\section*{Fluorine atoms at a silicon wall: how does the net flux respond?}

Fluorine atoms strike a flat silicon wall at 300 K. Their density in the gas right at the wall is $n=$ 10¹³ cm$^{-3}$. Let $g$ be the fraction of impinging atoms that do not return as free F atoms, whatever the loss channel. The model wall has the assumed value $g=$ 0.2. The question is: \emph{if one condition changes, does the net flux into the wall rise or fall, and by what factor?}

Cover the lines after each ``Predict'' and commit to an answer before reading on.

\subsection*{The tool: net flux at finite loss}

The $z$ axis points into the wall, and the net flux $\Gamma$ is positive in that direction. Three premises are used:
\begin{itemize}
\item Atoms moving toward the wall fill half of a Maxwell distribution at temperature $T$.
\item Surviving atoms return diffusely, filling the other half at the same $T$.
\item The wall emits no other F atoms.
\end{itemize}

With atomic mass $m$, the mean speed of the full Maxwell distribution is
\begin{equation}
\bar v=\sqrt{\frac{8k_{\mathrm B}T}{\pi m}} .
\end{equation}
Within either half, the mean of $|u_z|$ is $\sqrt{2k_{\mathrm B}T/(\pi m)}=\bar v/2$. If the incoming half holds the density $n_{\mathrm{in}}$, the incident flux is therefore $\Gamma_{\mathrm{in}}=n_{\mathrm{in}}\bar v/2$.

\textbf{Predict.} What density does the returning half hold?

The returning flux is $(1-g)\Gamma_{\mathrm{in}}$ and the mean normal speed is the same, so the returning density is $(1-g)n_{\mathrm{in}}$. The total density and the net flux are
\begin{equation}
n=(2-g)\,n_{\mathrm{in}},\qquad \Gamma=g\,\Gamma_{\mathrm{in}}=\frac{g\,n_{\mathrm{in}}\bar v}{2}.
\end{equation}
Eliminating $n_{\mathrm{in}}$ gives
\begin{equation}
\boxed{\;\Gamma=\frac{n\bar v}{4}\,\frac{g}{1-g/2}\;}
\end{equation}
The factor $1/(1-g/2)$ comes from the depleted returning half: at a given $n$, fewer returning atoms mean more incoming ones.

For F atoms $\bar v=$ 578 m/s, and the baseline flux is $\Gamma=$ 3.21 × 10¹⁶ cm$^{-2}$\,s$^{-1}$. The expression $gn\bar v/4$, without the depletion factor, would give 2.89 × 10¹⁶ cm$^{-2}$\,s$^{-1}$.

\subsection*{Change 1: double $g$, hold the density at the wall}

\textbf{Predict.} Does the flux grow by less than 2, by 2, or by more than 2?

\emph{Reasoning.} Each impinging atom is now twice as likely to be lost, which contributes a factor 2. The returning half also becomes thinner. To keep $n$ fixed, the incoming half must become denser, so the incident flux rises as well. The total factor exceeds 2.

\emph{Calculation.} For $2g<1$ the boxed result gives
\begin{equation}
\frac{\Gamma(2g)}{\Gamma(g)}=\frac{2(1-g/2)}{1-g}=\frac{2-g}{1-g}.
\end{equation}
Going from $g=$ 0.2 to 0.400 multiplies the flux by 2.25. For a small change, the relative response is
\begin{equation}
\frac{d\ln\Gamma}{d\ln g}=\frac{1}{1-g/2},
\end{equation}
which equals 1.11 at the baseline. A small relative increase in $g$ is thus amplified in $\Gamma$.

\subsection*{Change 2: double $g$, hold the incident flux}

Now the gas supplies the same number of impinging atoms per area and time as in the baseline, and the density at the wall is free to adjust.

\textbf{Predict.} What happens to the flux, and what happens to $n$?

\emph{Reasoning.} The same number of atoms arrives and twice the fraction is lost, so the net flux doubles. Fewer atoms return, so the density at the wall falls.

\emph{Calculation.} From $\Gamma=g\Gamma_{\mathrm{in}}$ the flux factor is 2. Since $n=(2-g)n_{\mathrm{in}}$ with $n_{\mathrm{in}}$ fixed,
\begin{equation}
\frac{n(2g)}{n(g)}=\frac{2-2g}{2-g}=\frac{1-g}{1-g/2}.
\end{equation}
The density drops to 0.889 of its baseline value. Multiplying this ratio by the factor of Change 1 gives 2, so the two calculations agree.

\subsection*{Change 3: warm the gas and the wall together}

Raise both temperatures from 300 K to 400 K. The model holds $g$ fixed, which isolates the effect of atomic motion.

\textbf{Predict.} What is the sign of the response if $n$ is held? Does it survive if the F-atom pressure on a plane parallel to the wall is held instead?

\emph{Reasoning.} At fixed $n$, faster atoms strike more often, so the flux rises. The mean of $u_z^2$ is $k_{\mathrm B}T/m$ in each half of the distribution, so the normal pressure is $p=nk_{\mathrm B}T$. At fixed $p$, warming lowers $n$ as $1/T$, while $\bar v$ grows as $\sqrt T$. The loss of density wins, and the flux falls.

\emph{Calculation.}
\begin{equation}
\Gamma\propto n\sqrt T\propto
\begin{cases}
T^{1/2}, & n\ \text{fixed},\\
T^{-1/2}, & p\ \text{fixed}.
\end{cases}
\end{equation}
The flux factor is 1.15 at fixed density and 0.866 at fixed pressure. The same warming gives opposite signs, so the held quantity must be named before the sign can be predicted.

\subsection*{Change 4: double $g$, hold the density away from the wall}

Place a plane at distance $L=$ 1 cm from the wall, where the F density is kept at $n_L=$ 10¹³ cm$^{-3}$. The atoms cross the gap by steady diffusion through a carrier gas at rest, without reacting. The assumed diffusion coefficient is $D=$ 2000 cm$^2$/s. The model applies Fick's law up to the wall and uses its end value as $n$ in the boxed result. The temperature is again 300 K.

\textbf{Predict.} Is the flux factor larger or smaller than in Change 1?

\emph{Reasoning.} A larger net flux needs a steeper density gradient. Because $n_L$ is fixed, $n$ at the wall must fall. This fall counteracts part of the gain found at fixed $n$, so the flux still rises, but by a smaller factor.

\emph{Calculation.} The gap and the wall carry the same flux:
\begin{equation}
\Gamma=\frac{D(n_L-n)}{L},\qquad
n=\Gamma\left(\frac{4}{g\bar v}-\frac{2}{\bar v}\right).
\end{equation}

\textbf{Predict.} What remains when $n$ is eliminated?

The density differences add, as voltages do across resistors in series:
\begin{equation}
\Gamma=\frac{n_L}{A+4/(g\bar v)},\qquad A=\frac{L}{D}-\frac{2}{\bar v}.
\end{equation}
Doubling $g$ therefore gives
\begin{equation}
\frac{\Gamma(2g)}{\Gamma(g)}=\frac{A+4/(g\bar v)}{A+2/(g\bar v)} .
\end{equation}
Here $L/D=$ 0.0500 s/m exceeds $2/\bar v=$ 0.00346 s/m, so $A>0$ and the factor lies between 1 and 2. Its value is 1.27. Meanwhile the density at the wall falls from 3.84 × 10¹² to 2.17 × 10¹² cm$^{-3}$.

\subsection*{Check your predictions}

\begin{center}
\begin{tabular}{lll}
Change & Held fixed & Flux factor \\ \hline
$g$ doubled & density at the wall & 2.25 \\
$g$ doubled & incident flux & 2 \\
$g$ doubled & density at distance $L$ & 1.27 \\
300 K to 400 K & density at the wall, $g$ & 1.15 \\
300 K to 400 K & normal pressure, $g$ & 0.866
\end{tabular}
\end{center}

The first three rows change the wall in the same way. Their factors differ because the incident flux rises in the first, stays constant in the second and falls in the third.

Three curves cross at the baseline $g=$ 0.2 and fan out beyond it: one bends upward, one is straight and one flattens. They show the net flux against $g$ for the three held quantities, each divided by its own baseline value, at 300 K and, for the gap, with $L=$ 1 cm and $D=$ 2000 cm$^2$/s. The heights at the doubled value $g=$ 0.400 are the flux factors in the first three rows of the table.

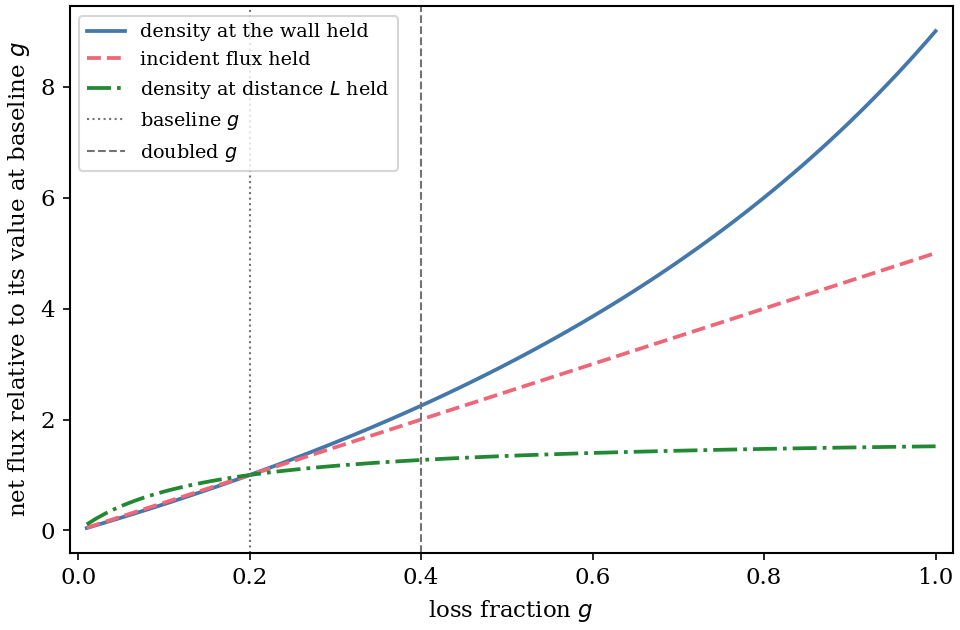

